## Branch starvation in a common exhaust duct

Several gas cabinets draw room air through separate branches into one trunk, which leads to one fan. The branches are coupled because the trunk loss depends on their combined flow. The derivation below finds every branch flow and the sign and size of its change when one branch is opened.

### Premises and conventions

The suction at a point is the amount by which the total pressure there lies below the pressure of the room. Total pressure is static pressure plus $\rho v^2/2$, with $\rho$ the density and $v$ the velocity. Volume flows count as positive from the room towards the fan.

1. The flow is steady, and the density $\rho$ is the same constant throughout the system.
2. All $n$ branches start in the same room, where the air is at rest at uniform pressure, and end at one junction with suction $H$.
3. Branch $i$ carries the flow $Q_i$ and loses total pressure in proportion to the square of that flow. With the sign of the flow included,
$$H=R_i\,Q_i|Q_i| .$$
4. The trunk carries $Q=\sum_i Q_i$ from the junction to the fan inlet. Its loss is
$$P-H=R_t\,Q|Q|,\qquad R_t>0 .$$
5. The suction $P>0$ at the fan inlet is constant, whatever the flow.
6. The resistances $R_i$ and $R_t$ do not depend on the flows. A change of door position changes the resistance of its own branch and no other.

The quadratic law follows from a constant loss coefficient $K$. If a component of cross-section $A$ loses $K\rho v^2/2$ and $v=Q/A$, then its loss is $RQ^2$ with $R=K\rho A^{-2}/2$. The unit of $R$ is Pa s²/m⁶. Components in series carry the same flow, so their losses add and their resistances add.

It is convenient to describe a branch by its conductance and the whole set by the sum of these:
$$g_i=R_i^{-1/2},\qquad S=\sum_{i=1}^{n}g_i .$$
A shut branch has $g_i=0$. At least one branch is open, so $S>0$. "Opening branch $k$" means raising $g_k$ while $P$, $R_t$ and all other conductances stay fixed.

### Direction of the flows

The signs of the flows need not be assumed. Suppose that $H\le 0$. The branch law then gives $Q_i\le 0$ for every branch, hence $Q\le 0$. The trunk law gives $P-H\le 0$, so $P\le H\le 0$. This contradicts $P>0$. Therefore $H>0$, and every branch with $g_i>0$ draws air from the room. The absolute values can now be dropped:
$$H=R_iQ_i^2,\qquad P=H+R_tQ^2 .$$

### Solution for the branch flows

The positive root of the branch law is
$$Q_i=g_i\sqrt H .$$
Summation over the branches gives
$$Q=S\sqrt H .$$
The conductances of parallel branches therefore add. Insertion in the trunk balance yields
$$P=H+HR_tS^2=H\,(1+R_tS^2).$$
This equation is linear in $H$ and has the single solution
$$H=\frac{P}{1+R_tS^2}.$$
The branch flows and the total flow follow:
$$\boxed{Q_i=g_i\sqrt{\frac{P}{1+R_tS^2}}},\qquad Q=S\sqrt{\frac{P}{1+R_tS^2}} .$$

The conductance of a branch enters its own flow twice, once as the factor $g_i$ and once within $S$. The conductances of the other branches enter through $S$ alone. That is the whole coupling.

### Response to a small opening

Write $D=1+R_tS^2$. Since $\partial S/\partial g_k=1$,
$$\frac{\partial D}{\partial g_k}=2R_tS .$$
For another branch $j\ne k$ the factor $g_j$ is fixed, and differentiation of $Q_j=g_jP^{1/2}D^{-1/2}$ gives
$$\frac{\partial Q_j}{\partial g_k}=-\frac{g_jR_tS\sqrt P}{D^{3/2}} .$$
This is negative for every open branch $j$. For the opened branch itself the product rule gives
$$\frac{\partial Q_k}{\partial g_k}=\frac{\sqrt P}{D^{1/2}}-\frac{g_kR_tS\sqrt P}{D^{3/2}}
=\frac{\sqrt P\,\bigl[1+R_tS(S-g_k)\bigr]}{D^{3/2}} .$$
It is positive because $S\ge g_k$. The total flow changes by the sum of all these terms. The other branches contribute $-R_tS(S-g_k)\sqrt P/D^{3/2}$, which cancels the second term in the bracket, so
$$\frac{\partial Q}{\partial g_k}=\frac{\sqrt P}{D^{3/2}}>0 .$$

Opening a branch thus raises its own flow and the total flow, but lowers the flow in every other open branch. The fraction of the additional intake of branch $k$ that is withdrawn from the others is
$$\beta_k=-\frac{\sum_{j\ne k}\partial Q_j/\partial g_k}{\partial Q_k/\partial g_k}
=\frac{R_tS(S-g_k)}{1+R_tS(S-g_k)} .$$
This fraction tends to zero as $R_t\to 0$ and to one as $R_t\to\infty$ if another branch is open. The shared resistance is therefore the cause of the starvation.

### Response to a finite opening

A door changes its branch by a finite amount. Let primes denote the state after opening, and let $\sigma=S'/S>1$. For every other open branch the factor $g_j$ cancels from the ratio of flows:
$$r=\frac{Q_j'}{Q_j}=\sqrt{\frac{1+R_tS^2}{1+R_tS'^2}}<1 .$$
All other branches lose the same fraction of their flow, whatever their own resistances.

The ratio takes a simpler form with the share of the fan suction that the trunk consumes before the opening:
$$\varphi=\frac{R_tQ^2}{P}=\frac{R_tS^2}{1+R_tS^2} .$$
Since $1+R_tS'^2=(1+R_tS^2)+R_tS^2(\sigma^2-1)$, division by $1+R_tS^2$ gives
$$r=\frac{1}{\sqrt{1+\varphi(\sigma^2-1)}} .$$
Two numbers thus determine the starvation: the initial trunk share $\varphi$ and the relative increase $\sigma$ of the summed conductance.

Because $0<\varphi<1$, the radicand lies between $1$ and $\sigma^2$. Hence
$$\frac1\sigma<r<1 .$$
The lower bound has a direct meaning. If the total flow were held fixed instead of the fan suction, then $Q_j=g_jQ/S$, and the ratio would be $1/\sigma$. At constant fan suction the total flow rises by the factor $\sigma r>1$, which offsets part of the loss.

Constant fan suction is compared with fixed total flow in the plot of $r$ against $\sigma$, where the initial trunk share $\varphi$ is held at 1/4, 1/2 and 3/4 on the three constant-suction curves. For every $\sigma>1$ the other branches keep more of their flow at constant suction than at fixed total flow. The advantage shrinks as $\varphi$ grows, and the curves move down towards $1/\sigma$.

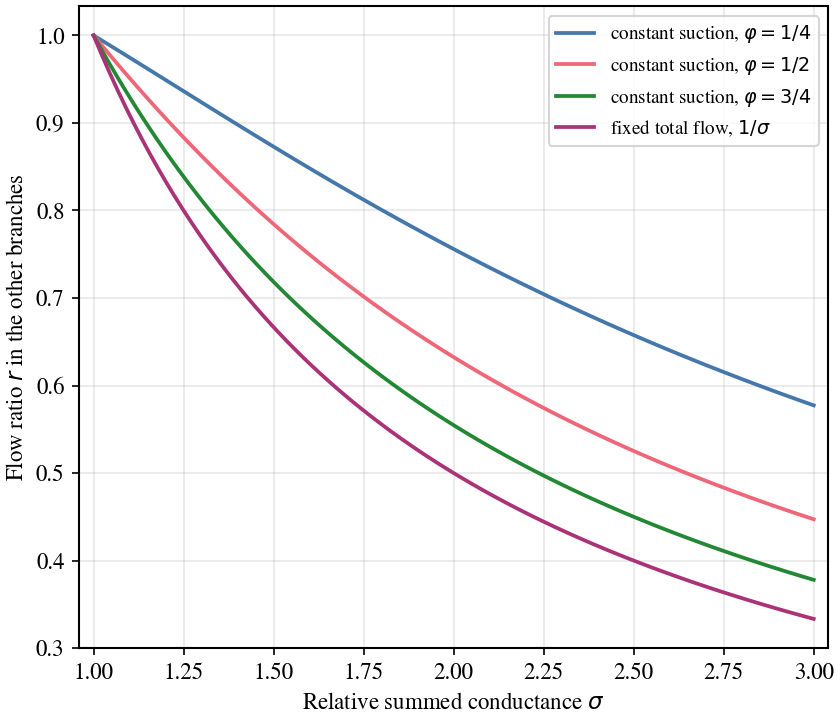

The same algebra covers a fan whose suction falls with flow as $P=P_0-R_fQ^2$, with constants $P_0>0$ and $R_f\ge 0$. The balance becomes $P_0=H+(R_t+R_f)Q^2$. The formulas hold with $P$ replaced by $P_0$ and $R_t$ by $R_t+R_f$.

The solution also shows what restores the other flows. Since $Q_j=g_j\sqrt H$, they stay unchanged if the junction suction stays at its initial value. The fan suction must then rise from $H(1+R_tS^2)$ to $H(1+R_tS'^2)$, which is an increase by the factor $1/r^2$.

### The cabinet door as a change of branch resistance

A cabinet branch consists of an air inlet in series with a length of duct. The inlet is a louvre when the door is shut and the door opening when it is open. Let the inlet have area $A$ and discharge coefficient $C$, defined by
$$Q_k=CA\sqrt{2\Delta p/\rho},$$
where $\Delta p$ is the total pressure lost at the inlet. Solving for $\Delta p$ gives the inlet resistance. Adding the duct resistance $R_d$ gives the branch resistance:
$$R_k=\frac{\rho}{2(CA)^2}+R_d .$$

Let the subscript c denote the closed door and o the open door, with $A_o>A_c$ and the same $C$ for both. The conductance of the branch grows by the factor
$$\gamma=\frac{g_o}{g_c}=\sqrt{\frac{R_c}{R_o}}
<\sqrt{1+\frac{\rho}{2(CA_c)^2R_d}} .$$
The bound follows on omitting the positive inlet resistance from $R_o$. The duct of the opened cabinet therefore limits the disturbance, however large the door. For $n$ equal cabinets with one door opened,
$$S=ng_c,\qquad S'=(n-1)g_c+g_o,\qquad \sigma=1+\frac{\gamma-1}{n} .$$

The mean inlet velocity $v_k=Q_k/A$ moves in the opposite direction to the flow. The loss at the inlet is the junction suction less the duct loss:
$$\frac{\rho}{2}\left(\frac{v_k}{C}\right)^2=H-R_dQ_k^2 .$$
Opening the door lowers $H$ and raises $Q_k$. Both changes reduce the right-hand side, so the velocity through the inlet falls although the flow through it rises.

### Cabinets tapped along the header

The premises above place all branches at one junction. The direction of the effect survives when the branches join the header one after another. Number the taps from the far end, so that tap $n$ is next to the trunk. Let $H_k$ be the suction at tap $k$, let $s_k\ge 0$ be the resistance of the header segment from tap $k$ to tap $k+1$, and let $F_k=Q_1+\dots+Q_k$ be the flow in that segment. The other premises remain.

The suction at the far end must be positive. If $H_1\le 0$, the signed loss laws give $Q_1\le 0$ and then $H_2\le H_1\le 0$. Repetition along the header gives $P\le 0$, a contradiction. With $H_1>0$, the same steps give $H_k>0$ and non-negative flows at every tap.

Define $\Gamma_k=F_k/\sqrt{H_k}$, the conductance of everything on the far side of and including tap $k$. Then $\Gamma_1=g_1$. The segment law gives
$$H_{k+1}=H_k+s_kF_k^2=H_k(1+s_k\Gamma_k^2).$$
Adding branch $k+1$ to the flow and dividing by $\sqrt{H_{k+1}}$ gives
$$\Gamma_{k+1}=g_{k+1}+\frac{\Gamma_k}{\sqrt{1+s_k\Gamma_k^2}} .$$
The last term has derivative $(1+s_k\Gamma_k^2)^{-3/2}>0$ with respect to $\Gamma_k$, so it increases with $\Gamma_k$.

The trunk balance is $P=H_n(1+R_t\Gamma_n^2)$. Repeated use of the segment law yields
$$H_k=\frac{P}{(1+R_t\Gamma_n^2)\displaystyle\prod_{j=k}^{n-1}(1+s_j\Gamma_j^2)} ,$$
where the empty product for $k=n$ equals one.

Now open branch $m$. The values $\Gamma_j$ with $j<m$ do not change, and those with $j\ge m$ increase. No factor in the denominator decreases, and the trunk factor strictly increases. Hence $H_k$ falls at every tap, and so does $Q_k=g_k\sqrt{H_k}$ in every open branch other than $m$.

The fractional losses need no longer be equal. For taps with $k<m$, the factors between $k$ and $m$ are unchanged, so these branches share the suction ratio $H_m'/H_m$. For taps with $k>m$, fewer increased factors enter, so the fractional loss is no greater than at tap $m$. Setting every $s_k=0$ gives $\Gamma_n=S$ and recovers the single-junction result.

### Consequence for dilution

Suppose that a gas leaks into cabinet $j$ at the constant volume rate $\ell$, measured at the temperature and pressure of the exhaust. Let the leak be captured completely, mixed uniformly into the exhaust and absent from the room air. Let it leave the density and the resistances unchanged. In the steady state the gas entering equals the gas leaving, so $\ell=x_jQ_j$, where $x_j$ is the volume fraction in the branch. Therefore
$$x_j=\frac{\ell}{Q_j},\qquad \frac{x_j'}{x_j}=\frac1r .$$
Opening a different cabinet multiplies the volume fraction in the exhaust of this one by $1/r$.

If cabinet $j$ must keep at least the flow $Q_{\min}$ while the other door is open, the boxed result must satisfy $Q_j'\ge Q_{\min}$. Squaring and solving for the fan suction gives
$$P\ge R_jQ_{\min}^2\,(1+R_tS'^2).$$

### Illustration: one door opened among equal cabinets

A set of 10 equal gas cabinets meets at one junction. The fan suction is 250 Pa. Each closed cabinet has a louvre of area 0.025 m², and an open door has area 0.2 m². Each cabinet is required to keep a flow of 0.14 m³/s. The model uses an assumed air density of 1.2 kg/m³, an assumed discharge coefficient of 0.6 for both inlets, an assumed branch-duct resistance of 600 Pa s²/m⁶ and an assumed trunk resistance of 80 Pa s²/m⁶. The results are those of this model system.

The branch resistance is 3267 Pa s²/m⁶ with the door closed and 642 Pa s²/m⁶ with it open. Opening one door therefore multiplies the conductance of its branch by $\gamma=$ 2.26 and the summed conductance by $\sigma=$ 1.126. Before the opening the trunk consumes the share $\varphi=$ 0.710 of the fan suction. The ratio of flows in the other cabinets is
$$r=\frac{1}{\sqrt{1+\varphi(\sigma^2-1)}},$$
which equals 0.917.

| Quantity | All doors closed | One door open |
|---|---:|---:|
| Junction suction (Pa) | 72.5 | 60.9 |
| Flow in each of the other cabinets (m³/s) | 0.149 | 0.137 |
| Flow in the cabinet whose door is opened (m³/s) | 0.149 | 0.308 |
| Total flow (m³/s) | 1.49 | 1.54 |
| Mean inlet velocity at that cabinet (m/s) | 5.96 | 1.54 |

Each of the other cabinets loses 8.32 % of its flow and drops from above the required value to below it. Of the additional air drawn through the open door, 70.0 % is withdrawn from these cabinets, and the rest is an increase in total flow.

For a leak of 100 cm³/s in one of these cabinets, the steady volume fraction in its exhaust rises from 0.0671 % to 0.0732 %. To keep these cabinets at the required flow with the one door open, the fan suction must be at least 263 Pa.